\section*{Inferring $A_{21}$ and the field temperature from a CO 1--0 population trace}

\subsection*{Data and premises}

I want two numbers from one relaxation trace of the CO $J=1$--$0$ line at $\nu=115$ GHz: the spontaneous rate $A_{21}$ and the temperature $T$ of the background radiation that bathes the molecules. Level 1 is $J=0$ with degeneracy $g_1=1$, and level 2 is $J=1$ with $g_2=3$. I write $g=g_2/g_1=3$.

The readings below are made for this exercise and rounded to four decimals. All molecules start in level 1 at time zero. The fraction $f=N_2/(N_1+N_2)$ is read after one, two and three intervals of length $\tau=10$ Ms (1 Ms is $10^6$ s):
\begin{equation}
f_1=0.1943,\qquad f_2=0.2557,\qquad f_3=0.2748.
\end{equation}
Each reading has an independent standard error $\sigma=0.0003$, rounding included. I treat $\nu$ and $\tau$ as exact. I fit with $f_1$ and $f_2$ and hold $f_3$ back as a check.

My premises are these. The two levels form a closed system without collisions. The radiation is isotropic, unpolarised and Planckian, it varies little across the line, and the molecules don't alter it. The states within a level are equally populated.

\subsection*{The Einstein relations}

Let $u(\nu)$ be the radiation energy per volume and per unit frequency. I define the $B$ coefficients by this $u$: a molecule in level 1 absorbs at the rate $B_{12}u$, and one in level 2 emits at the rate $A_{21}+B_{21}u$. The three coefficients belong to the molecule and don't depend on $T$.

In equilibrium, detailed balance requires
\begin{equation}
N_1B_{12}u=N_2\,(A_{21}+B_{21}u),\qquad
\frac{N_2}{N_1}=g\,e^{-y},\qquad y=\frac{h\nu}{kT}.
\end{equation}
Solving for $u$ and taking the reciprocal gives
\begin{equation}
\frac1u=\frac{(B_{12}/g)\,e^{y}-B_{21}}{A_{21}}.
\end{equation}
Planck's law says
\begin{equation}
\frac1u=\frac{e^{y}-1}{K},\qquad K=\frac{8\pi h\nu^3}{c^3}.
\end{equation}
The two expressions must agree at every $T$, hence for every $y>0$. The functions $e^y$ and $1$ are linearly independent, so their coefficients match separately:
\begin{equation}
g_1B_{12}=g_2B_{21},\qquad \frac{A_{21}}{B_{21}}=\frac{8\pi h\nu^3}{c^3}.
\label{eq:einstein}
\end{equation}
With $u=Kn$ and $n=1/(e^y-1)$, the ratio of stimulated to spontaneous emission is
\begin{equation}
\frac{B_{21}u}{A_{21}}=n,
\end{equation}
the mean photon number per mode. The absorption rate per molecule in level 1 is $B_{12}u=gnA_{21}$.

\subsection*{The trace that the model predicts}

Away from equilibrium the same coefficients apply, since they belong to the molecule and the field stays Planckian. Writing $A$ for $A_{21}$, I have
\begin{equation}
\frac{df}{dt}=gnA\,(1-f)-(n+1)A\,f .
\end{equation}
The terms in $f$ combine into one relaxation rate, and $f(0)=0$ fixes the solution:
\begin{equation}
f(t)=f_\infty\left(1-e^{-\Gamma t}\right),\quad
\Gamma=A(n+1)+gAn,\quad
f_\infty=\frac{gn}{1+(1+g)n}.
\label{eq:trace}
\end{equation}
The trace depends on $\Gamma$ and $f_\infty$ alone. Two numbers can't fix the three quantities $A$, $n$ and $g$, so the degeneracy ratio has to come from the level assignment, as it does here.

\subsection*{Inversion}

I set $q=e^{-\Gamma\tau}$. Then $f_1=f_\infty(1-q)$ and $f_2=f_\infty(1-q^2)$, so $f_2/f_1=1+q$ and
\begin{equation}
q=\frac{f_2}{f_1}-1,\qquad
\Gamma=-\frac{\ln q}{\tau},\qquad
f_\infty=\frac{f_1}{1-q}=\frac{f_1^2}{2f_1-f_2}.
\end{equation}
A decaying exponential needs $0<q<1$, that is, $f_1<f_2<2f_1$. The readings satisfy this.

Next I solve the last part of \eqref{eq:trace} for $n$:
\begin{equation}
n=\frac{f_\infty}{g-(1+g)f_\infty},\qquad
1+\frac1n=\frac{g(1-f_\infty)}{f_\infty}.
\end{equation}
A positive $n$ needs $f_\infty<g/(1+g)=3/4$, which also holds. Since $e^y=1+1/n$, the temperature is
\begin{equation}
T=\frac{\theta}{\ln\!\left[g(1-f_\infty)/f_\infty\right]},\qquad \theta=\frac{h\nu}{k}.
\end{equation}
For the spontaneous rate I use $\Gamma=A[1+(1+g)n]$ and insert $n$:
\begin{equation}
A=\Gamma\,(1-\kappa f_\infty),\qquad \kappa=1+\frac1g=\frac43 .
\end{equation}

With the readings, $q=0.3160$ and $\theta=5.519$ K. I quote rates in Gs$^{-1}$, where 1 Gs is $10^9$ s. The steps give
\begin{align}
\Gamma&=115.2\ \mathrm{Gs}^{-1}, & f_\infty&=0.2841,\\
n&=0.1524, & T&=2.728\ \mathrm{K},\\
A_{21}&=71.6\ \mathrm{Gs}^{-1}. &&
\end{align}

\subsection*{How the data errors carry through}

Let $\delta_1$ and $\delta_2$ be small errors in $f_1$ and $f_2$. I keep first order throughout. Differentiating the inversion formulas gives
\begin{equation}
\delta f_\infty=\frac{-2q\,\delta_1+\delta_2}{(1-q)^2},\qquad
\delta\Gamma=\frac{(1+q)\,\delta_1-\delta_2}{\tau q f_1}.
\end{equation}
The temperature depends on $f_\infty$ alone. The derivative of $\ln[g(1-f_\infty)/f_\infty]$ is $-1/[f_\infty(1-f_\infty)]$, hence
\begin{equation}
\delta T=\frac{T^2}{\theta f_\infty(1-f_\infty)}\,\delta f_\infty,\qquad
\sigma_T=\frac{T^2}{\theta f_\infty(1-f_\infty)}\,
\frac{\sqrt{1+4q^2}}{(1-q)^2}\,\sigma .
\end{equation}
For the rate, $\delta A=(1-\kappa f_\infty)\,\delta\Gamma-\kappa\Gamma\,\delta f_\infty=a_1\delta_1+a_2\delta_2$ with
\begin{align}
a_1&=\frac{(1-\kappa f_\infty)(1+q)}{\tau q f_1}+\frac{2\kappa\Gamma q}{(1-q)^2},\\
a_2&=-\frac{1-\kappa f_\infty}{\tau q f_1}-\frac{\kappa\Gamma}{(1-q)^2},
\end{align}
so $\sigma_A=\sigma\sqrt{a_1^2+a_2^2}$. The same two readings enter both results, which makes their errors correlated:
\begin{equation}
\rho_{AT}=\frac{-2q\,a_1+a_2}{\sqrt{(1+4q^2)(a_1^2+a_2^2)}} .
\end{equation}
Here $1-\kappa f_\infty=A/\Gamma>0$, so $a_1>0$ and $a_2<0$. The correlation is therefore negative: an error that raises $T$ tends to lower $A$.

The numbers are $\sigma_T=0.005$ K, $\sigma_A=0.6$ Gs$^{-1}$ and $\rho_{AT}=-0.96$.

The correlation matters as soon as I combine the two results. The absorption rate is $W=gnA=\Gamma f_\infty$, and its error is
\begin{equation}
\delta W=f_\infty\,\delta\Gamma+\Gamma\,\delta f_\infty .
\end{equation}
Using $f_\infty/f_1=1/(1-q)$, I find the coefficients of $\delta_1$ and $\delta_2$:
\begin{equation}
w_1=\frac{1+q}{\tau q(1-q)}-\frac{2q\Gamma}{(1-q)^2},\qquad
w_2=-\frac{1}{\tau q(1-q)}+\frac{\Gamma}{(1-q)^2}.
\end{equation}
This gives a relative error of 0.46 per cent in $W$. Adding the relative errors of $n$ and $A$ in quadrature, as if they were independent, would give 0.96 per cent. The negative correlation accounts for the difference.

\subsection*{Choice of the interval}

The error in $\Gamma$ shows how the reading interval matters. With $f_1=f_\infty(1-q)$ and $\tau=\ln(1/q)/\Gamma$,
\begin{equation}
\frac{\sigma_\Gamma}{\Gamma}=\frac{\sigma}{f_\infty}\,
\frac{\sqrt{1+(1+q)^2}}{q(1-q)\ln(1/q)} .
\end{equation}
This diverges for $q\to1$, where the two readings lie on the initial straight rise, and for $q\to0$, where both lie on the plateau. At fixed $\sigma$, $f_\infty$ and $\Gamma$ the minimum lies at $\Gamma\tau=1.57$. My interval has $\Gamma\tau=1.15$, and its error in $\Gamma$ is 1.09 times the minimum.

How much precision in $\Gamma$ does a poorly chosen interval cost? The plot shows $\sigma_\Gamma/\Gamma$ against $\Gamma\tau$ as $\tau$ varies, with $\sigma=0.0003$, $f_\infty=0.2841$ and $\Gamma=115.2$ Gs$^{-1}$ held fixed. My interval lies in the broad region around the minimum, while much shorter or much longer intervals make the error several times larger.

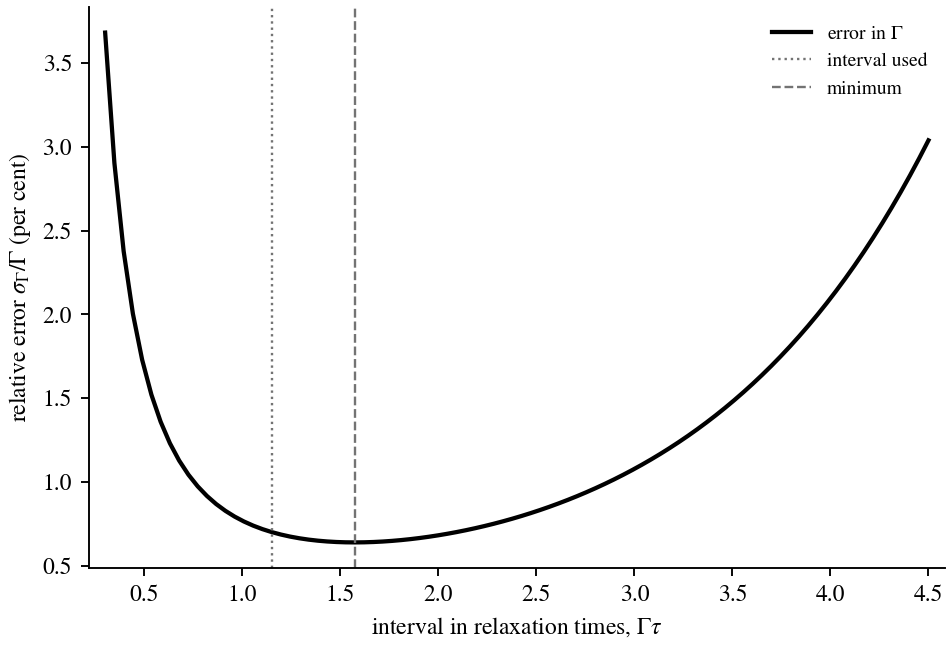

\subsection*{Checks on the result}

The reading held back tests the exponential form. From $f_1$ and $f_2$ I predict
\begin{equation}
f_3^{\mathrm{pred}}=f_\infty(1-q^3)=f_1-f_2+\frac{f_2^2}{f_1}=0.2751.
\end{equation}
Its derivatives with respect to $f_1$ and $f_2$ are $-q(2+q)$ and $1+2q$. The difference between reading and prediction thus has the standard error
\begin{equation}
\sigma_d=\sigma\sqrt{1+q^2(2+q)^2+(1+2q)^2}=0.0006.
\end{equation}
The reading $f_3=0.2748$ agrees with the prediction within $\sigma_d$.

Now I uncover the values behind the data. The field temperature was 2.725 K, and the assumed spontaneous rate of the model was 72.0 Gs$^{-1}$. Each reading lies within $\sigma$ of the trace for these values, and both inferred parameters lie within one standard error of them.

\subsection*{Result}

\begin{align}
T&=(2.728\pm0.005)\ \mathrm{K},\\
A_{21}&=(71.6\pm0.6)\ \mathrm{Gs}^{-1}.
\end{align}
The relations \eqref{eq:einstein} turn the second line into the induced coefficients. Since $K$ is exact here, they inherit the relative error of $A_{21}$:
\begin{align}
B_{21}&=(76.1\pm0.7)\ \mathrm{m^3\,fJ^{-1}\,s^{-2}},\\
B_{12}&=3B_{21}=(228.4\pm2.0)\ \mathrm{m^3\,fJ^{-1}\,s^{-2}}.
\end{align}
These coefficients are the model's, since the readings rest on an assumed rate.